# How does the chance of freezing from a single nucleation event respond to size, front speed and nucleant density?

A Sn-Ag solder ball with a diameter of 300 µm contains a high density of added nucleants. I treat it as a model ball. The first nucleus forms on its surface, and a solid front spreads from there at the same speed $v$ in every direction. Until the front arrives, the remaining liquid can nucleate again, at a constant rate $J$ per unit volume and time. My assumed values are $v$ = 10 cm/s and $J$ = 4 × 10⁷ cm⁻³ s⁻¹.

What happens to the probability $P$ that no second event occurs if I change one thing at a time?

1. The diameter is halved, with the same number of nucleants per unit volume.
2. The front speed is doubled.
3. The number of nucleants per unit volume is doubled, and $J$ doubles with it.
4. The first nucleus forms at the centre of the ball instead of on its surface.

In the first case, does the exponent follow the volume alone and drop by a factor of 8?

## Answer

No, it drops by a factor of 16. Changes 1, 2 and 4 raise $P$, and change 3 lowers it. At a given nucleation rate $J$, what counts is the amount of liquid multiplied by the time for which it stays liquid.

### The result behind the prediction

Take nucleation events in the liquid to be independent of each other. As long as no second event has occurred, the liquid volume $V_\ell(t)$ is set by the first front alone, and the probability of a second event in the next short time $dt$ is $J V_\ell(t)\,dt$. The probability of reaching complete solidification without one is therefore

$$
P=e^{-\Lambda},\qquad \Lambda=J\int_0^\infty V_\ell(t)\,dt .
$$

A point at distance $r$ from the first nucleus stays liquid for a time $r/v$. The straight path to it lies inside the ball, because a ball is convex. Adding up these times over all points gives

$$
\Lambda=\frac{J}{v}\int_{\text{ball}} r\,dV .
$$

For a nucleus on the surface of a ball of radius $R$, measure the angle $\theta$ from the inward diameter. A ray at this angle leaves the ball after a length $2R\cos\theta$, so

$$
\int_{\text{ball}} r\,dV
=2\pi\int_0^{\pi/2}\sin\theta\,d\theta\int_0^{2R\cos\theta}r^3\,dr
=\frac{8\pi R^4}{5}.
$$

With the ball volume $V=4\pi R^3/3$, this is $\tfrac65 RV$: the mean distance from the nucleus is $\tfrac65R$. Hence

$$
P=\exp\!\left(-\frac{6}{5}\,\frac{JVR}{v}\right).
$$

### Sign and size by reasoning

If a change multiplies $\Lambda$ by a factor $s$, the new probability is $P_0^{\,s}$, where $P_0$ is the original one. Since $P_0$ lies between 0 and 1, a factor below 1 raises the probability and a factor above 1 lowers it.

1. **Half the diameter.** There is one eighth of the liquid, and the front needs half the time to reach corresponding points. Both effects favour a single event, and together they give $s=1/16$.
2. **Twice the front speed.** Every point stays liquid for half as long, so $s=1/2$ and $P$ rises.
3. **Twice the nucleant density.** The same liquid, exposed for the same time, nucleates at twice the rate. Thus $s=2$ and $P$ falls.
4. **Nucleus at the centre.** The mean distance from the nucleus is now $\tfrac34R$ instead of $\tfrac65R$, so $P$ rises. This mean distance and the factor $s$ follow from

$$
\int_0^R r\,4\pi r^2\,dr=\pi R^4,\qquad
s=\frac{\pi R^4}{8\pi R^4/5}=\frac58 .
$$

The smaller $s$ is, the larger $P$ becomes. From highest to lowest probability, the order is therefore: half diameter, double speed, central nucleus, original ball, double nucleant density.

### The calculation

The original ball has $R$ = 150 µm and $\Lambda_0$ = 1.02. Each row below changes one condition from this starting point. The last column gives the difference from $P_0$ in percentage points.

| Condition | $s$ | $\Lambda$ | $P$ | Change in $P$ |
|---|---:|---:|---:|---:|
| Original ball | 1 | 1.02 | 0.361 | 0 |
| Half diameter | 1/16 | 0.0636 | 0.938 | 57.7 |
| Double front speed | 1/2 | 0.509 | 0.601 | 24.0 |
| Double nucleant density | 2 | 2.04 | 0.131 | -23.1 |
| Nucleus at centre | 5/8 | 0.636 | 0.529 | 16.8 |

The signs and the order agree with the reasoning. For the halved diameter, your volume-only factor of 8 would give $P$ = 0.881, which is lower than the 0.938 in the table because it leaves out the shorter freezing time.

Halving the diameter raises $P$ more than any other single change: the curve for the original conditions is higher at 150 µm than any of the four curves at 300 µm. The curves show $P$ against the ball diameter, with $v$ = 10 cm/s and $J$ = 4 × 10⁷ cm⁻³ s⁻¹ held fixed except where the front speed or the nucleant density is doubled.

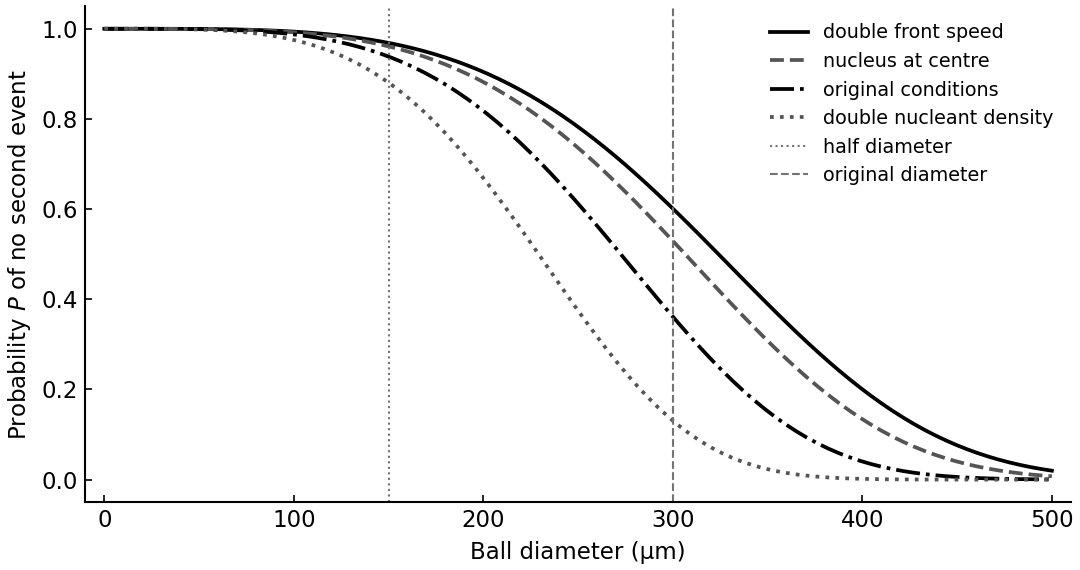

The formula also shows which changes compensate each other. Speed and nucleation rate enter only as $J/v$, so doubling both leaves $P$ unchanged. If the diameter is doubled at fixed $J$, the front must move 16 times as fast to keep the same $P$.

These probabilities belong to the model ball with the assumed $J$ and $v$, both held constant until freezing is complete.